# Spin recoupling energy in the recoupled pair bond: MgH

## What I want to derive

I describe the three valence electrons of MgH by three singly occupied orbitals. Two are lobe orbitals on Mg: $b$ points toward H and $a$ points away from it. The third, $c$, is the 1s orbital of H. With H far away, $a$ and $b$ hold a singlet pair. In the bonded molecule I expect $b$ and $c$ to hold the pair, with the odd electron left in $a$. I want the energy of the lowest doublet at every stage between the two couplings, and the part of it that comes from letting the spins recouple.

## Premises and conventions

1. The Mg core is closed and frozen. The valence Hamiltonian $\hat H$ is spin-free, real and symmetric in the electrons. It contains one-electron terms $h$, the electron repulsion and a constant $V_0$ for the core energy and the repulsion between the centres.
2. The orbitals $a,b,c$ are real and normalised, and each holds one electron. Ionic configurations are left out.
3. Overlap is small. In a matrix element, each electron whose orbital differs between bra and ket contributes one factor of order $\sigma\ll 1$. I keep terms up to $\sigma^2$.
4. The total spin is $S=1/2$, and I work with $M_S=+1/2$.

The spatial product is $\Phi=a(1)b(2)c(3)$, so electrons 1, 2, 3 belong to $a$, $b$, $c$ before antisymmetrisation. I define

$$Q=\langle\Phi|\hat H|\Phi\rangle,\qquad J_{ij}=\langle\Phi|\hat H-Q|P_{ij}\Phi\rangle ,$$

where $P_{ij}$ exchanges the electrons of orbitals $i$ and $j$. For the lobe pair this reads

$$J_{ab}=2h_{ab}S_{ab}+(ab|ab)+2(ab|cc)S_{ab}+(h_{cc}+V_0-Q)S_{ab}^2 .$$

Subtracting $Q$ inside $J_{ij}$ matters: $QS_{ij}^2$ has the same order as the rest of $J_{ij}$. It also makes $J_{ij}$ independent of the zero of energy. In this convention a bonding pair has $J_{ij}<0$.

## Step 1: the doublet spin space

Three spins with $M_S=1/2$ have three product functions: $\alpha\alpha\beta$, $\alpha\beta\alpha$ and $\beta\alpha\alpha$. Their symmetric sum belongs to the quartet. The two doublet functions orthogonal to it can be chosen as

$$\theta_1=\frac{\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt2},\qquad
\theta_2=\frac{\alpha\beta\alpha+\beta\alpha\alpha-2\,\alpha\alpha\beta}{\sqrt6}.$$

In $\theta_1$ electrons 1 and 2 form a singlet, so $\theta_1=\theta_{ab}$ is the coupling of the undisturbed Mg pair. In $\theta_2$ they form a triplet. The coupling with a singlet in $b$ and $c$ is

$$\theta_{bc}=\frac{\alpha\beta\alpha-\alpha\alpha\beta}{\sqrt2}=\tfrac12\theta_1+\tfrac{\sqrt3}{2}\theta_2 .$$

I have chosen its sign so that $\langle\theta_{ab}|\theta_{bc}\rangle=+\tfrac12$. The two pairings are independent but not orthogonal, and together they span the doublet space.

## Step 2: from the antisymmetrised functions to a spin matrix

Let $\mathcal A=\sum_P\varepsilon_P P$ run over the six permutations of space and spin together, with $\varepsilon_P=\pm1$ the parity. Since $\mathcal A^2=6\mathcal A$ and $\mathcal A$ commutes with $\hat H$,

$$\tfrac16\langle\mathcal A\Phi\theta_m|\hat H|\mathcal A\Phi\theta_n\rangle
=\sum_P\varepsilon_P\langle\Phi|\hat H|P\Phi\rangle\langle\theta_m|P^\sigma\theta_n\rangle ,$$

where $P^\sigma$ is the same permutation acting on the spins. The norm matrix $N$ follows with $\hat H$ replaced by 1.

I sort the six terms by order:

- The identity gives $Q\,\delta_{mn}$ in the Hamiltonian and $\delta_{mn}$ in the norm.
- A transposition changes the orbitals of two electrons. It enters with a minus sign and has order $\sigma^2$.
- A three-cycle changes the orbitals of all three electrons and has order $\sigma^3$.

With $\epsilon=E-Q$, the secular equation $\det(H-EN)=0$ becomes $\det(W-\epsilon N)=0$, where $W=H-QN$. The identity terms cancel in $W$, leaving

$$W=-J_{ab}P^\sigma_{ab}-J_{bc}P^\sigma_{bc}-J_{ca}P^\sigma_{ca}+O(\sigma^3),\qquad N=1+O(\sigma^2).$$

Because $\epsilon$ is itself of order $\sigma^2$, the correction in $N$ changes $\epsilon N$ at order $\sigma^4$. To the order kept, $\epsilon$ is therefore an ordinary eigenvalue of the three-term matrix.

## Step 3: the 2×2 problem

Exchanging spins 1 and 2 reverses $\theta_1$ and preserves $\theta_2$. For the other two exchanges I act on $\theta_1$:

$$P^\sigma_{bc}\theta_1=\frac{\alpha\alpha\beta-\beta\alpha\alpha}{\sqrt2},\qquad
P^\sigma_{ca}\theta_1=\frac{\alpha\beta\alpha-\alpha\alpha\beta}{\sqrt2}.$$

Projection on $\theta_1$ gives $\tfrac12$ in both cases. Projection on $\theta_2$ gives $-\tfrac{\sqrt3}2$ and $+\tfrac{\sqrt3}2$. Each matrix is symmetric and squares to 1. With a nonzero off-diagonal element, this forces the two diagonal elements to be opposite. Thus

$$P^\sigma_{ab}=\begin{pmatrix}-1&0\\0&1\end{pmatrix},\quad
P^\sigma_{bc}=\begin{pmatrix}\tfrac12&-\tfrac{\sqrt3}2\\-\tfrac{\sqrt3}2&-\tfrac12\end{pmatrix},\quad
P^\sigma_{ca}=\begin{pmatrix}\tfrac12&\tfrac{\sqrt3}2\\\tfrac{\sqrt3}2&-\tfrac12\end{pmatrix}.$$

Inserting them, I get

$$W=\begin{pmatrix}X&Y\\Y&-X\end{pmatrix},\qquad
X=J_{ab}-\tfrac12(J_{bc}+J_{ca}),\qquad
Y=\tfrac{\sqrt3}{2}(J_{bc}-J_{ca}).$$

The trace vanishes and the determinant is $-(X^2+Y^2)$, so the eigenvalues are $\pm D$ with $D=\sqrt{X^2+Y^2}$. Expanding,

$$X^2+Y^2=J_{ab}^2+J_{bc}^2+J_{ca}^2-J_{ab}J_{bc}-J_{bc}J_{ca}-J_{ca}J_{ab},$$

which is half the sum of the squared differences. The lower doublet has

$$\boxed{E=Q-\sqrt{\tfrac12\left[(J_{ab}-J_{bc})^2+(J_{bc}-J_{ca})^2+(J_{ca}-J_{ab})^2\right]}}$$

## Step 4: two positive variables for the bond path

The energy depends on differences of the couplings, so I measure them from $J_{ca}$:

$$g=J_{ca}-J_{ab},\qquad k=J_{ca}-J_{bc}.$$

For the path from separated atoms to the bond I assume $g>0$ and $k\ge0$: the pair $(ca)$ is never more strongly coupled than $(bc)$, and always less strongly than $(ab)$. Then

$$X=-g+\tfrac k2,\qquad Y=-\tfrac{\sqrt3}{2}k,\qquad D=\sqrt{g^2-gk+k^2}.$$

Since $D^2=(g-\tfrac k2)^2+\tfrac34k^2$, $D$ is positive everywhere on this path. The two doublets do not meet.

## Step 5: the rotation of the coupling

I write the normalised spin function as $\Theta=\cos\omega\,\theta_1+\sin\omega\,\theta_2$. Its energy is

$$\epsilon(\omega)=X\cos2\omega+Y\sin2\omega ,$$

and the minimum $-D$ is reached at

$$\cos2\omega=\frac{g-k/2}{D},\qquad \sin2\omega=\frac{\sqrt3\,k}{2D}.$$

At $k=0$ this gives $\omega=0$, the $(ab)$ pair. For $k/g\to\infty$ it gives $\omega\to\pi/3$, which is the coefficient angle of $\theta_{bc}$. To see what happens between these limits, I set $r=k/g$ and differentiate the angle:

$$\frac{d\omega}{dr}=\frac{\sqrt3}{4}\,\frac{1}{1-r+r^2}>0 .$$

The derivative is finite and positive, so the coupling rotates smoothly and in one direction. At $r=1$ it has reached $\omega=\pi/6$, half of the full rotation.

## Step 6: weights of the two pairings

To express the state in chemical pairings I put $\Theta=p\,\theta_{ab}+q\,\theta_{bc}$. Comparing coefficients of $\theta_2$ and then of $\theta_1$,

$$q=\frac{2}{\sqrt3}\sin\omega,\qquad
p=\cos\omega-\frac q2=\frac{2}{\sqrt3}\sin\!\left(\frac\pi3-\omega\right).$$

Both are non-negative on the path. As the pairings overlap by $\tfrac12$, normalisation reads $p^2+q^2+pq=1$. I use Chirgwin–Coulson weights, which divide the overlap term equally:

$$w_{ab}=p^2+\tfrac12pq,\qquad w_{bc}=q^2+\tfrac12pq .$$

Their difference is

$$w_{ab}-w_{bc}=p^2-q^2=\frac{2}{\sqrt3}\sin\!\left(\frac\pi3-2\omega\right)=\cos2\omega-\frac{\sin2\omega}{\sqrt3}=\frac{g-k}{D}.$$

In the original couplings,

$$w_{ab}=\frac12\left(1+\frac{J_{bc}-J_{ab}}{D}\right),\qquad
w_{bc}=\frac12\left(1-\frac{J_{bc}-J_{ab}}{D}\right).$$

The weights are equal at $J_{ab}=J_{bc}$. There $p=q=1/\sqrt3$, and each weight is $\tfrac12$.

## Step 7: the recoupling energy

The boxed energy contains more than recoupling, because a fixed pairing also has exchange energy. The fixed pairings have the expectation values

$$E_{(ab)}=Q+J_{ab}-\tfrac12(J_{bc}+J_{ca})=Q-g+\tfrac k2,$$

$$E_{(bc)}=Q+J_{bc}-\tfrac12(J_{ab}+J_{ca})=Q-k+\tfrac g2 .$$

The first is $Q+X$. The second is $Q+\epsilon(\pi/3)$. I define the spin recoupling energy as the change when the original Mg pair is allowed to recouple at fixed orbitals and fixed geometry:

$$\Delta E_{\rm rec}=E-E_{(ab)}=g-\tfrac k2-\sqrt{g^2-gk+k^2}\le0 .$$

The sign follows from $D^2-(g-\tfrac k2)^2=\tfrac34k^2\ge0$. Three cases show how it grows:

- For $k\ll g$, expansion of the root gives $\Delta E_{\rm rec}\simeq-3k^2/(8g)$. Recoupling starts quadratically, while the energy of the fixed $(ab)$ pair rises linearly as $+k/2$ relative to $Q-g$.
- At $k=g$ the two fixed pairings are degenerate at $Q-g/2$. The recoupled state lies at $Q-g$, so $\Delta E_{\rm rec}=-g/2$.
- For $k\gg g$, $D\simeq k-g/2$. The energy approaches $E_{(bc)}$, and $\Delta E_{\rm rec}\simeq-\tfrac32(k-g)$.

The plot below shows the energies of the two fixed pairings and of the recoupled doublet against $k/g$, measured from $Q$ in units of $g$. The fixed pairings cross at $k=g$, while the recoupled doublet passes smoothly below the crossing, from the $(ab)$ line at $k=0$ towards the $(bc)$ line at large $k/g$. Its vertical distance from the $(ab)$ line is $|\Delta E_{\rm rec}|/g$.

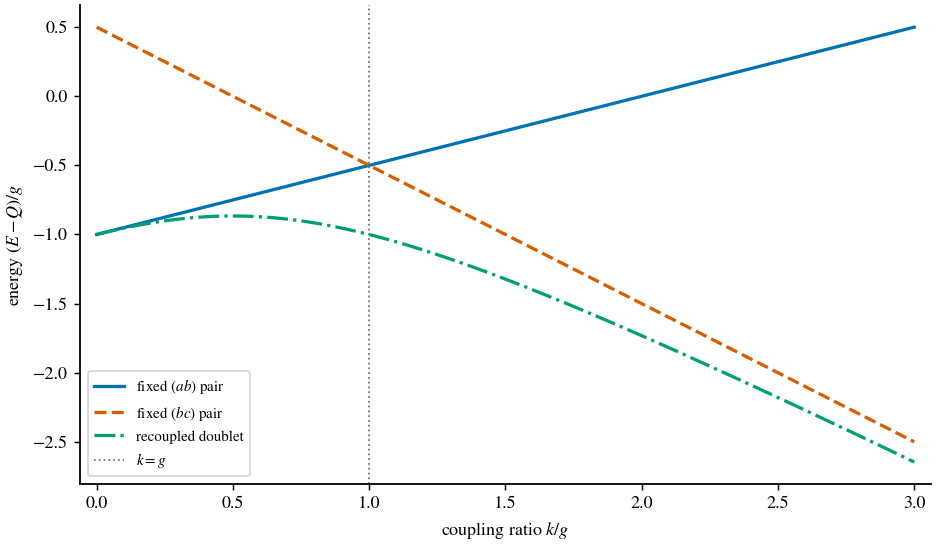

## Step 8: the lobes of Mg 3s²

Let $s$ and $p_z$ be the orthonormal Mg 3s and 3p orbitals, with H on the positive $z$ axis. The lobes are

$$b=\frac{s+\lambda p_z}{\sqrt{1+\lambda^2}},\qquad a=\frac{s-\lambda p_z}{\sqrt{1+\lambda^2}},\qquad S_{ab}=\frac{1-\lambda^2}{1+\lambda^2}.$$

Multiplying out the singlet pair gives

$$a(1)b(2)+b(1)a(2)=\frac{2}{1+\lambda^2}\left[s(1)s(2)-\lambda^2p_z(1)p_z(2)\right].$$

So the lobe pair is 3s² mixed with 3p$_z^2$, and the normalised weight of 3s² is $1/(1+\lambda^4)$. The single configuration 3s² is the limit $\lambda\to0$, where $S_{ab}\to1$ and premise 3 fails. The small-overlap formula therefore needs a correlated pair with $\lambda$ near 1.

## Numerical illustration: a model of MgH

I take an assumed mixing $\lambda=$ 0.8. It gives $S_{ab}=$ 0.220, $S_{ab}^2=$ 0.0482 and a 3s² weight of 0.709 in the free lobe pair. The overlaps with $c$ are taken to be small, as premise 3 requires.

For one bonded geometry I assume these couplings, as independent parameters of the model:

- $J_{ab}=$ −0.5 eV
- $J_{bc}=$ −1.3 eV
- $J_{ca}=$ −0.1 eV

They give $g=$ 0.400 eV, $k=$ 1.20 eV and $D=$ 1.06 eV. The results are:

| Quantity | Value |
|---|---|
| $E-Q$, recoupled doublet | −1.06 eV |
| $E_{(ab)}-Q$, fixed Mg pair | 0.200 eV |
| $E_{(bc)}-Q$, fixed Mg–H pair | −1 eV |
| $\Delta E_{\rm rec}$ | −1.26 eV |
| rotation angle $\omega$ | 50.4 degrees |
| $w_{ab}$ | 0.122 |
| $w_{bc}$ | 0.878 |

With the original pair kept fixed, the exchange energy is positive at this geometry. Recoupling turns it negative. The state is then mainly the Mg–H pair with the odd electron in the outer lobe $a$. The remaining $(ab)$ component lowers the energy by a further 0.0583 eV below the fixed $(bc)$ pairing.

I also check the spin state. In the quartet every spin exchange has the value $+1$, so $E_{3/2}=Q-(J_{ab}+J_{bc}+J_{ca})$. This lies 1.90 eV above $Q$, and the recoupled doublet is the ground state of the model. These energies belong to the assumed couplings; they are differences at one geometry and do not give the dissociation energy of MgH.